\section*{Hydrogen uptake fixed by acceptor charge balance: comments in the margin}

\paragraph{The lines under comment.}
A layer contains acceptors of density $N_A$ and takes up hydrogen as the positive ion $\mathrm{H}^+$ at the growth temperature $T$. Let $p$ and $n$ be the hole and electron densities, $n_i$ the intrinsic density at $T$, and $p_{\mathrm{H}_2}$ the partial pressure of molecular hydrogen. Then
\begin{equation}
[\mathrm{H}^+]=h\,p,\qquad h\propto\sqrt{p_{\mathrm{H}_2}},
\label{uptake}
\end{equation}
\begin{equation}
p=\frac{N_A+\sqrt{N_A^2+4(1+h)n_i^2}}{2(1+h)},
\label{holes}
\end{equation}
and in the extrinsic limit
\begin{equation}
\frac{[\mathrm{H}^+]}{N_A}\longrightarrow\frac{h}{1+h}.
\label{fraction}
\end{equation}
The comments below supply the steps between these lines and identify the premise behind each one.

\paragraph{Comment 1, on what is held fixed.}
The premises are these.
\begin{enumerate}
\item The layer is in equilibrium with an ideal gas containing $\mathrm{H}_2$ at temperature $T$.
\item Dissolved hydrogen is present as isolated $\mathrm{H}^+$ ions, which occupy a small fraction of their available sites.
\item Every acceptor carries one negative charge, and $N_A$ is set independently of the hydrogen uptake.
\item Electrons and holes obey Boltzmann statistics.
\item The region considered is electrically neutral and holds no other charged defects.
\end{enumerate}
All densities are numbers per volume, $k$ is the Boltzmann constant, and $N_A$, $n_i$ and $h$ are positive. Electron energies are counted upward, with $E_F$ the Fermi level and $E_v$ the valence band edge.

\paragraph{Comment 2, on ``$[\mathrm{H}^+]=h\,p$''.}
The hole density enters because a neutral molecule that supplies ions must also supply electrons. The reaction per hydrogen atom is
\begin{equation}
\tfrac12\mathrm{H}_2(\mathrm{gas})\rightleftharpoons \mathrm{H}^+ + e^- .
\label{reaction}
\end{equation}
At equilibrium the chemical potentials on the two sides are equal. The electron contributes $E_F$, so
\begin{equation}
\tfrac12\mu_{\mathrm{H}_2}=\mu_{\mathrm{H}^+}+E_F .
\label{equilibrium}
\end{equation}
Let $N_s$ be the density of sites for the ion and $\varepsilon_H$ its standard chemical potential. For dilute ions and an ideal gas,
\begin{equation}
\mu_{\mathrm{H}^+}=\varepsilon_H+kT\ln\frac{[\mathrm{H}^+]}{N_s},\qquad
\mu_{\mathrm{H}_2}=\mu^\circ+kT\ln\frac{p_{\mathrm{H}_2}}{p^\circ},
\label{potentials}
\end{equation}
where $p^\circ$ is the standard pressure and $\mu^\circ$ depends on $T$ alone. Inserting (\ref{potentials}) into (\ref{equilibrium}) gives
\begin{equation}
[\mathrm{H}^+]=N_s\sqrt{\frac{p_{\mathrm{H}_2}}{p^\circ}}\,
\exp\!\left(\frac{\mu^\circ/2-\varepsilon_H-E_F}{kT}\right).
\label{ion}
\end{equation}
A lower Fermi level therefore favours the ion. Boltzmann statistics turn this dependence into a hole density. With $N_v$ the effective density of states of the valence band,
\begin{equation}
p=N_v\exp\!\left(\frac{E_v-E_F}{kT}\right).
\label{boltzmann}
\end{equation}
Dividing (\ref{ion}) by (\ref{boltzmann}) cancels $E_F$ and leaves
\begin{equation}
h=\frac{[\mathrm{H}^+]}{p}=\frac{N_s}{N_v}\sqrt{\frac{p_{\mathrm{H}_2}}{p^\circ}}\,
\exp\!\left(\frac{\mu^\circ/2-\varepsilon_H-E_v}{kT}\right).
\label{h}
\end{equation}
At fixed $T$ and fixed host, $h$ depends on the gas and not on the doping. This proves (\ref{uptake}).

\paragraph{Comment 3, on the square root and on the zero of potential.}
The square root comes from the factor $\tfrac12$ in (\ref{reaction}): one molecule yields two ions. Its origin is the gas side of the equilibrium, not the charge balance.

Equation (\ref{h}) contains both an ion energy and a band energy, and each depends on the electrostatic potential $\phi$. Shifting $\phi$ by $\delta\phi$ changes $\varepsilon_H$ by $+q\,\delta\phi$ and $E_v$ by $-q\,\delta\phi$, where $q$ is the elementary charge. The sum $\varepsilon_H+E_v$ is unchanged, so $h$ does not depend on the choice of zero.

\paragraph{Comment 4, on the charge balance.}
Neutrality equates the positive and negative charge densities:
\begin{equation}
p+[\mathrm{H}^+]=n+N_A .
\label{neutral}
\end{equation}
Hydrogen stands on the left, beside the holes. Boltzmann statistics for both carriers give $np=n_i^2$, a product from which $E_F$ cancels. The hydrogen changes $n$ and $p$ separately but leaves their product alone. Substituting $[\mathrm{H}^+]=hp$ and $n=n_i^2/p$,
\begin{equation}
(1+h)p=N_A+\frac{n_i^2}{p}.
\label{balance}
\end{equation}
Multiplication by $p$ produces the quadratic
\begin{equation}
g(p)\equiv(1+h)p^2-N_A\,p-n_i^2=0 .
\label{quadratic}
\end{equation}
The factor $1+h$ multiplies $p^2$ because each hole is accompanied by $h$ hydrogen ions of the same charge.

\paragraph{Comment 5, on the choice of root.}
The product of the two roots of (\ref{quadratic}) is $-n_i^2/(1+h)$, which is negative. One root is therefore positive and the other negative. A density is positive, which selects the plus sign in (\ref{holes}). No separate argument about the size of $N_A$ is needed.

\paragraph{Comment 6, on ``extrinsic limit''.}
Multiplying (\ref{holes}) by $h/N_A$ and writing $y=n_i/N_A$ gives the fraction at any doping:
\begin{equation}
f\equiv\frac{[\mathrm{H}^+]}{N_A}=\frac{h}{1+h}\,
\frac{1+\sqrt{1+4(1+h)y^2}}{2}.
\label{full}
\end{equation}
The small quantity is $4(1+h)y^2$, so the comparison involves $h$ as well as $n_i$ and $N_A$. At fixed $h$ the limit $y\to0$ yields (\ref{fraction}).

The remainder can be bounded. For $s>0$ one has $\sqrt{1+s}<1+s/2$, because the square of the right side exceeds $1+s$ by $s^2/4$. With $s=4(1+h)y^2$ this becomes
\begin{equation}
0<f-\frac{h}{1+h}<h\,\frac{n_i^2}{N_A^2}.
\label{bound}
\end{equation}
The fraction thus approaches its limit from above, and the distance stays below $h\,n_i^2/N_A^2$.

\paragraph{Comment 7, on why $N_A$ drops out.}
When $n$ is dropped from (\ref{neutral}), the negative charge $N_A$ is balanced by two positive species. Equation (\ref{uptake}) fixes their ratio at $1:h$. Holes take the share $1/(1+h)$ and hydrogen takes $h/(1+h)$. More acceptors increase both densities by the same factor. It is the fraction that is independent of doping; the hydrogen density itself is proportional to $N_A$.

\paragraph{Comment 8, on fractions above one.}
The limiting value $h/(1+h)$ is below one, but (\ref{full}) is not bounded by one. From (\ref{neutral}),
\begin{equation}
N_A-[\mathrm{H}^+]=p-n .
\label{net}
\end{equation}
Hydrogen outnumbers the acceptors when $p<n$, that is, when $p<n_i$. To locate the crossing, evaluate (\ref{quadratic}) at $p=n_i$:
\begin{equation}
g(n_i)=n_i\,(h\,n_i-N_A).
\label{crossing}
\end{equation}
For positive arguments $g$ is negative below its root and positive above it. Hence $p>n_i$ if and only if $N_A>h\,n_i$. At $N_A=h\,n_i$ the two densities are equal and $f=1$. Below that doping the layer is $n$-type at the growth temperature, although acceptors are the sole intentional dopant of the model.

\paragraph{Comment 9, on pressure.}
A square-root law for $h$ is not a square-root law for the hydrogen density. In the extrinsic limit, at constant $T$ and $N_A$,
\begin{equation}
\frac{d\ln[\mathrm{H}^+]}{d\ln p_{\mathrm{H}_2}}
=\frac12\,\frac{d}{d\ln h}\ln\frac{h}{1+h}
=\frac{1}{2(1+h)} .
\label{slope}
\end{equation}
The exponent is $\tfrac12$ for $h\to0$ and falls as $h$ grows, since added hydrogen lowers the hole density that favours its own uptake. A quantity that does keep the square root is $f/(1-f)=h$.

In the opposite limit, $N_A\to0$, equation (\ref{holes}) gives
\begin{equation}
[\mathrm{H}^+]=\frac{h\,n_i}{\sqrt{1+h}},\qquad
\frac{d\ln[\mathrm{H}^+]}{d\ln p_{\mathrm{H}_2}}=\frac{2+h}{4(1+h)} .
\label{intrinsic}
\end{equation}
The order of limits matters. Taking $y\to0$ first and then $h\to\infty$ gives $[\mathrm{H}^+]\to N_A$. Taking $h\to\infty$ at fixed $n_i$ and $N_A$ gives instead $[\mathrm{H}^+]/(n_i\sqrt h)\to1$, because $4(1+h)n_i^2$ then outgrows $N_A^2$. Both statements keep the premise of dilute hydrogen.

\paragraph{Comment 10, on the layer after cooling.}
Suppose that all the hydrogen is retained on cooling and that $w$ ions per volume bind to acceptors as neutral pairs. Let $p_c$ and $n_c$ be the carrier densities in the cold layer, with the unpaired acceptors still ionized. Neutrality reads
\begin{equation}
p_c+\left([\mathrm{H}^+]-w\right)=n_c+\left(N_A-w\right),
\label{cold}
\end{equation}
where $[\mathrm{H}^+]$ is the density taken up at growth. The number of pairs cancels. If $N_A>[\mathrm{H}^+]$ and the intrinsic density of the cold layer tends to zero, then $p_c\to N_A-[\mathrm{H}^+]$. For a layer that was extrinsic at growth this equals $N_A/(1+h)$. Pairing after growth changes the number of charged centres but not this hole density.

\paragraph{Comment 11, on pairs already present during growth.}
Pairing in equilibrium with the gas is a different matter, since the gas replaces the ions that the pairs consume. Let $[\mathrm{AH}]=b\,[\mathrm{H}^+][\mathrm{A}^-]$ by mass action, with $b$ constant at fixed $T$, and drop $n$. Neutrality gives $[\mathrm{A}^-]=(1+h)p$, and the acceptor count is
\begin{equation}
N_A=[\mathrm{A}^-]+[\mathrm{AH}]=(1+h)\,p\,(1+b\,h\,p).
\label{pairs}
\end{equation}
The total hydrogen density is $[\mathrm{H}]=hp+b\,h(1+h)p^2$. Subtracting it from (\ref{pairs}) leaves $N_A-[\mathrm{H}]=p$, so
\begin{equation}
\frac{[\mathrm{H}]}{N_A}=1-\frac{1}{(1+h)(1+b\,h\,p)} .
\label{pairfraction}
\end{equation}
By (\ref{pairs}), $p$ rises with $N_A$. The total fraction therefore rises from $h/(1+h)$ at small $bhp$ towards one. Independence of $N_A$ requires the premise of isolated ions at the growth temperature.

\paragraph{Comment 12, on Boltzmann statistics for the holes.}
High doping favours the extrinsic limit but strains premise 4. Let $\eta=(E_v-E_F)/kT$ and take a parabolic valence band. Equation (\ref{ion}) still holds and reads $[\mathrm{H}^+]=h\,N_v e^{\eta}$, with $h$ defined by the right side of (\ref{h}). The hole density becomes
\begin{equation}
p=N_vF(\eta),\qquad
F(\eta)=\frac{2}{\sqrt\pi}\int_0^\infty\frac{\sqrt{x}\,dx}{e^{x-\eta}+1}.
\label{fermi}
\end{equation}
With $n$ dropped, $N_A=N_v\,[F(\eta)+h\,e^\eta]$, and the hydrogen fraction is
\begin{equation}
f=\frac{h}{h+G(\eta)},\qquad
G(\eta)=e^{-\eta}F(\eta)=\frac{2}{\sqrt\pi}\int_0^\infty\frac{\sqrt{x}\,dx}{e^{x}+e^{\eta}} .
\label{degenerate}
\end{equation}
The integrand of $G$ decreases as $\eta$ increases, and $G\to1$ for $\eta\to-\infty$. Since $N_A$ increases with $\eta$, the fraction rises above $h/(1+h)$ as the doping increases. The plateau in (\ref{fraction}) thus requires $N_A$ large compared with $2\sqrt{1+h}\,n_i$ and a hole density small compared with $N_v$.

\paragraph{Comment 13, a numerical illustration.}
Consider a model of a carbon-doped InGaAs layer on InP, grown at 500~$^\circ$C, with carbon as the singly charged acceptor. The balance applies to the neutral interior of the layer, so no property of the InP substrate enters.

The model has an assumed band gap of 0.55~eV at the growth temperature. The assumed effective densities of states are 10¹⁸~cm$^{-3}$ for the conduction band and 3 × 10¹⁹~cm$^{-3}$ for the valence band. With $N_c$ the former and $E_g$ the gap,
\begin{equation}
n_i=\sqrt{N_cN_v}\,\exp\!\left(-\frac{E_g}{2kT}\right),
\label{ni}
\end{equation}
which gives $n_i$ = 8.83 × 10¹⁶~cm$^{-3}$. The uptake coefficient is assumed to be 0.5 at an assumed reference pressure of 10000~Pa. For growth at $p_{\mathrm{H}_2}$ = 20000~Pa, the square-root law gives $h$ = 0.707.

Equations (\ref{holes}) and (\ref{uptake}) then yield the following densities, all in cm$^{-3}$. The last column is the fraction $f$.

\begin{center}
\begin{tabular}{lllll}
$N_A$ & $p$ & $[\mathrm{H}^+]$ & $N_A-[\mathrm{H}^+]$ & $f$\\
\hline
10¹⁷ & 1.03 × 10¹⁷ & 7.28 × 10¹⁶ & 2.72 × 10¹⁶ & 0.7279\\
10¹⁸ & 5.93 × 10¹⁷ & 4.20 × 10¹⁷ & 5.80 × 10¹⁷ & 0.4197\\
10¹⁹ & 5.86 × 10¹⁸ & 4.14 × 10¹⁸ & 5.86 × 10¹⁸ & 0.4143
\end{tabular}
\end{center}

The limiting fraction is $h/(1+h)$ = 0.4142. The fraction falls towards it down the table, in accord with (\ref{bound}). All three dopings lie above the crossing density $h\,n_i$ = 6.24 × 10¹⁶~cm$^{-3}$, so each layer is $p$-type during growth.

At the reference pressure the limiting fraction is 0.3333. Raising the pressure by a factor of 2 multiplies the fraction by 1.24, less than the factor 1.41 by which $h$ grows.

For the highest doping, (\ref{degenerate}) replaces Boltzmann statistics by the Fermi integral and gives $f$ = 0.4305. In this model layer the hole statistics shift the fraction further from $h/(1+h)$ than the intrinsic carriers do. These values belong to the assumed parameters; the hydrogen fraction of a particular InGaAs layer requires its own $h$.

At which dopings does the model layer come close to the limiting fraction $h/(1+h)$? The plot shows $f$ against $N_A$ at 500~$^\circ$C and $p_{\mathrm{H}_2}$ = 20000~Pa, hence at fixed $h$ = 0.707, once from (\ref{full}) and once from (\ref{degenerate}). Both curves lie near the limit around $N_A$ = 10¹⁸~cm$^{-3}$; towards lower doping the intrinsic carriers lift the first curve, through $f=1$ at $N_A=h\,n_i$, and towards higher doping the hole statistics lift the second.

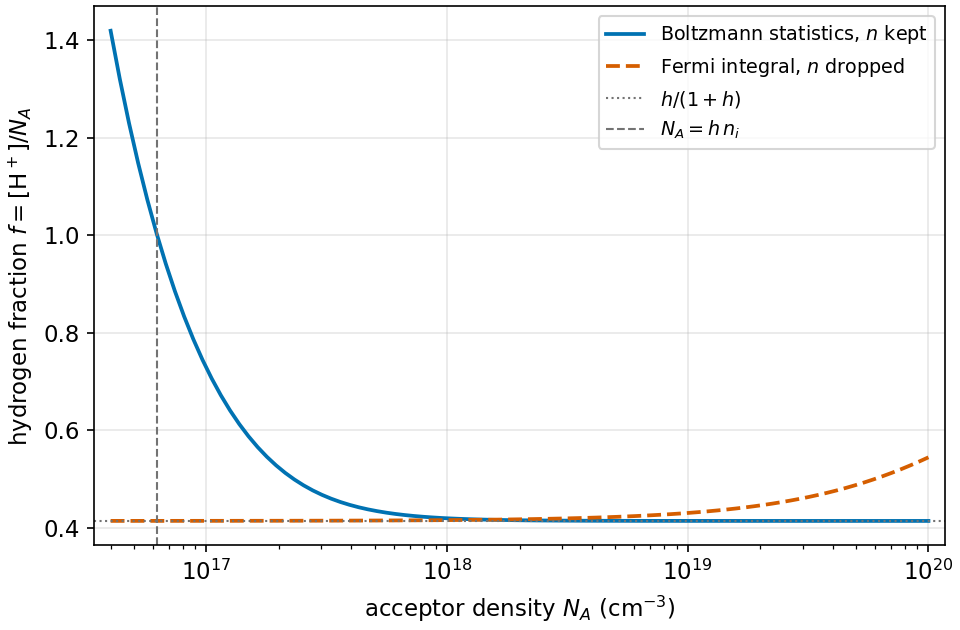

